The dashed curve, $\theta=5^\circ$, has three sharp dips before it settles on the teal line. Their positions can be read to about $0.05$ in $R$.

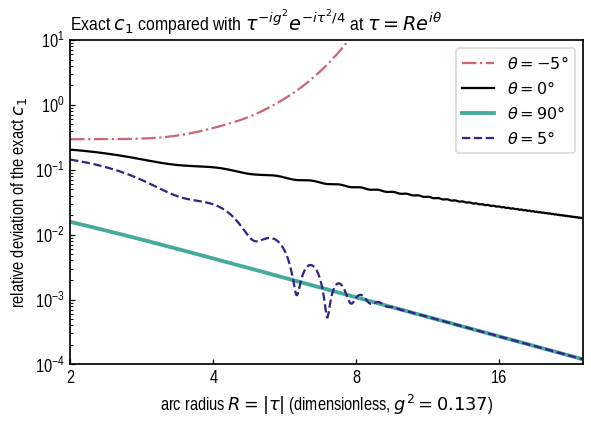

| dip | $R$ | $R^2$ | step in $R^2$ |
|---|---:|---:|---:|
| first sharp | 6.0 | 36.0 | |
| second | 6.95 | 48.3 | 12.3 |
| third | 7.8 | 60.8 | 12.5 |

The dips crowd together in $R$, but in $R^2$ they are evenly spaced within the reading error, which is about $1$ per step. That spacing identifies what is interfering.

The curves follow the exact amplitude $c_1$ of the linear Landau–Zener model, started on diabat 1 and continued to complex scaled time $\tau=Re^{i\theta}$. Here $g^2$ is the squared coupling divided by $\hbar$ times the sweep rate of the diabatic energy difference. At large $|\tau|$ the equation for $c_1$ allows two forms, $\tau^{-ig^2}e^{-i\tau^2/4}$ and $\tau^{-1+ig^2}e^{i\tau^2/4}$. The figure measures the departure from the first, with its constant prefactor included. An admixture of the second therefore enters as their ratio, proportional to $\tau^{-1+2ig^2}e^{i\tau^2/2}$. Apart from a slow logarithm, its phase is $\tfrac12R^2\cos2\theta$, which completes a turn whenever $R^2$ grows by

$$\frac{4\pi}{\cos10^\circ}=12.8 .$$

The table agrees. The dips are the second exponential beating against the first form's own $1/R^2$ correction, which the teal line shows alone.

The modulus can be tested too. On the real axis the second exponential dominates the deviation, so the black curve gives its size, falling as $1/R$. Turning the argument to $+5^\circ$ multiplies it by $\exp(-\tfrac12R^2\sin10^\circ)$, apart from a few per cent. At $R=6.5$ the black curve stands near $0.065$ and the factor is $0.0255$, which leaves $0.0017$. The teal line there is at about $0.0016$. The dashed curve peaks there, between the first two tabulated dips, at about $0.0034$: the two contributions are equally large and in phase, so they add. At the dips they oppose each other, but the second exponential is the larger at the first dip and the smaller at the second, so neither reaches zero. Farther out the Gaussian factor removes the second exponential, and the ripples die.

At $-5^\circ$ the same factor is inverted. For $R=6$ it is $e^{3.13}\approx23$; multiply the black curve's height there by this number and compare with the salmon curve.

This is the step that decides which way the Landau–Zener continuation may go round. Along the upper arc, from $\theta=180^\circ$ down to $0^\circ$, the second exponential becomes visible only near the end, and even on the real axis its share of $c_1$ vanishes as $1/R$. The power $\tau^{-ig^2}$ can then be followed alone, and its change of modulus, $e^{-\pi g^2}$, is the surviving amplitude on diabat 1. Just below the real axis the same admixture outgrows the form being followed, so an arc through that side can't be trusted to carry it.